Appendix. Circular intensity differences at unequal incident and scattered frequencies

Question

A C–H stretch of a chiral model molecule at 2900 cm⁻¹ is observed in backscattering from an isotropic sample with 785 nm excitation. The ratio of scattered to incident frequency is r = ω_s/ω₀ = 0.772. How do the circular intensity differences depart from their values at r = 1? How do they respond to a shorter laser wavelength, to anti-Stokes detection and to removal of the isotropic polarisability?

Premises

Far from resonance we model the coupling energy as

W = −½ α_jk E_j E_k − g_jk E_j ∂B_k/∂t − ⅓ A_jkl E_j ∇_k E_l,

in SI units with repeated indices summed. The tensors are real and depend on the normal coordinate, but not on frequency or nuclear velocity. Below they denote vibrational transition matrix elements. The polarisability α_jk is symmetric, A_jkl is symmetric and traceless in k and l, and G′_jk = ω₀g_jk. Intensities are kept to first order in g and A.

Waves vary in time as exp(−iωt). A wave along z with handedness σ = +1 (right, R) or −1 (left, L) has polarisation e = (x̂ − iσŷ)/√2, so that ∂B/∂t = σωE/c.

With S the symmetric part of ½ε_jlm A_lmk, the invariants are

α = α_jj/3, G′ = G′_jj/3,
β² = (3α_jk α_jk − α_jj α_kk)/2,
β(G′)² = (3α_jk G′_jk − α_jj G′_kk)/2,
β(A)² = ω₀α_jk S_jk.

Derivation

Let n and n′ be the incident and scattered directions, e the incident polarisation and f the complex conjugate of the scattered polarisation. The part of −W bilinear in the two waves gives the amplitude

M = α_jk f_j e_k + g_jk(σ₀ω₀ f_j e_k + σ_sω_s e_j f_k)/c + iA_jkl(ω₀ f_j n_k e_l − ω_s e_j n′_k f_l)/(3c). (1)

Reciprocity is the invariance of (1) under (e, n, ω₀, σ₀) ↔ (f, −n′, ω_s, σ_s). The reversed geometry is a rotated copy of the original, so at r = 1 the orientationally averaged intensity I(σ₀, σ_s) obeys I(R,L) = I(L,R).

In backscattering n = −n′ = ẑ. Equal handedness means f = e and opposite handedness f = e*, giving

M(σ,σ) = α_jk e_j e_k + (ω₀ + ω_s)u/c,
M(σ,−σ) = α_jk e_j* e_k + (ω₀w − ω_s w*)/c.

Here u = σg_jk e_j e_k + (i/3)A_jzl e_j e_l, and w is u with e_j replaced by e_j*. Since α_jk e_j* e_k is real, its interference term carries ω₀ − ω_s.

Tensor parts of different rank do not interfere on averaging, so A acts through its rank-2 part, ⅔(ε_jkm S_ml + ε_jlm S_mk). This replaces g by g + 2S/9 in u and by g − 2S/3 in w. The squared moduli of the leading terms average to 6β²/45 and (45α² + β²)/45, and the corresponding bilinear forms give the cross terms. With I = 45⟨|M|²⟩,

I(σ,σ) = 6β² + 2σ(1 + r)P/c, P = 6β(G′)² + 2β(A)²,
I(σ,−σ) = 45α² + β² + 2σ(1 − r)F/c, F = 45αG′ + β(G′)² − β(A)².

Each Δ is a difference divided by the corresponding sum, with the incident handedness written first. Dual circular polarisation compares RR with LL (DCP_I) or RL with LR (DCP_II). Incident circular polarisation without analyser (ICP) compares RR + RL with LR + LL. Scattered circular polarisation with unpolarised excitation (SCP) compares RR + LR with RL + LL. Hence

Δ_I = 2(1 + r)[β(G′)² + β(A)²/3]/(cβ²), (2)
Δ_II = 2(1 − r)F/[c(45α² + β²)], (3)
Δ_ICP, Δ_SCP = 2[(1 + r)P ± (1 − r)F]/[c(45α² + 7β²)], (4)

with the upper sign for ICP. The relative splitting is

η = (Δ_ICP − Δ_SCP)/(Δ_ICP + Δ_SCP) = (1 − r)F/[(1 + r)P].

At r = 1, Δ_ICP = Δ_SCP, Δ_II = 0 and Δ_I = 4[β(G′)² + β(A)²/3]/(cβ²). DCP_I then has the same intensity difference as ICP, 8P/c, on a purely anisotropic background. The reversal ratio, (RR + LL)/(RL + LR), is ρ = 6β²/(45α² + β²) at any r.

Responses

For the model we assume β²/α² = 3 and, at 785 nm, αG′/(cβ²) = 1.0 × 10⁻⁵, β(G′)²/(cβ²) = 5.0 × 10⁻⁵ and β(A)²/(cβ²) = 3.0 × 10⁻⁵. Then F > P > 0 and ρ = 0.375. All numbers below belong to this model, and changes 2 to 4 each start from case 1.

How do the equalities Δ_ICP = Δ_SCP and Δ_II = 0 fail as r moves away from 1? The plot shows (3) and (4) against r for these tensors, with the excitation fixed at 785 nm. The ICP and SCP lines cross at r = 1, where Δ_II passes through zero: on the Stokes side (r < 1) ICP exceeds SCP and Δ_II is positive, while on the anti-Stokes side both the order and the sign reverse.

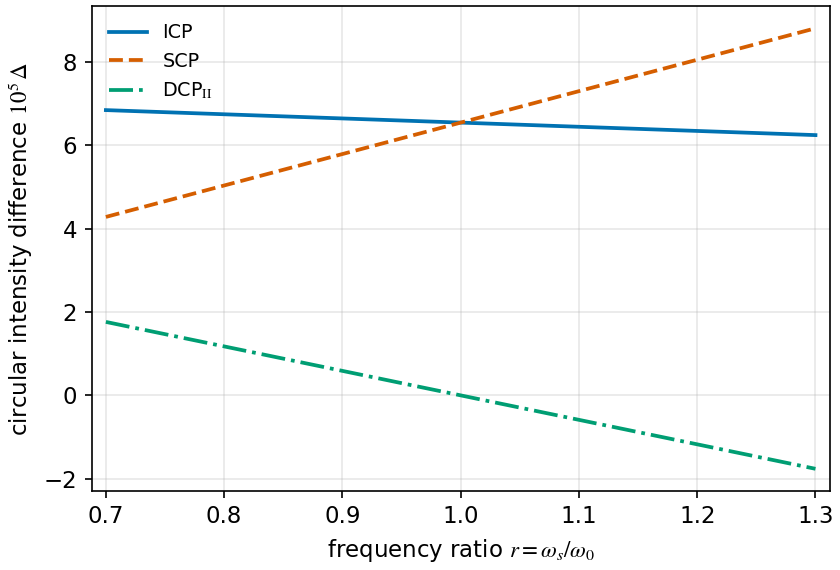

1. The shift rises from zero to 2900 cm⁻¹ at fixed tensors. As r falls, Δ_I must fall and Δ_II must become positive. By (4), Δ_ICP rises in proportion to F − P, while Δ_SCP falls in proportion to F + P. Calculation gives a drop of 11.4% in Δ_I and η = 0.168.

2. The laser moves to 532 nm. Both P and F scale as ω₀, so Δ_I follows ω₀ + ω_s and must grow. Δ_II and Δ_ICP − Δ_SCP follow the vibrational frequency ω₀ − ω_s and must stay fixed. Calculation gives a factor of 1.54 in Δ_I, and η falls to 0.109.

3. The anti-Stokes line is detected. Populations cancel in each Δ, and 1 − r changes sign. Thus Δ_II must reverse, SCP must exceed ICP and Δ_I must grow. With r = 1.23, Δ_I grows by a factor of 1.26 and η = −0.133.

4. The isotropic part α is set to zero. The anisotropic invariants are unaffected, so Δ_I must stay fixed. The ICP and SCP background shrinks, raising both ratios, and F loses its largest term, reducing η. Calculation gives ρ = 6, a factor of 3.14 in the mean of Δ_ICP and Δ_SCP, and η = 0.00714.

Equations (2) to (4) give the following values of 10⁵Δ.

Case                 DCP_I    DCP_II    ICP     SCP
Limit r = 1          24.00    0         6.55    6.55
1. Stokes            21.27    1.34      6.77    4.83
2. Shorter wave      32.68    1.34      9.89    7.94
3. Anti-Stokes       26.73    -1.34     6.32    8.26
4. α = 0             21.27    0.91      18.36   18.10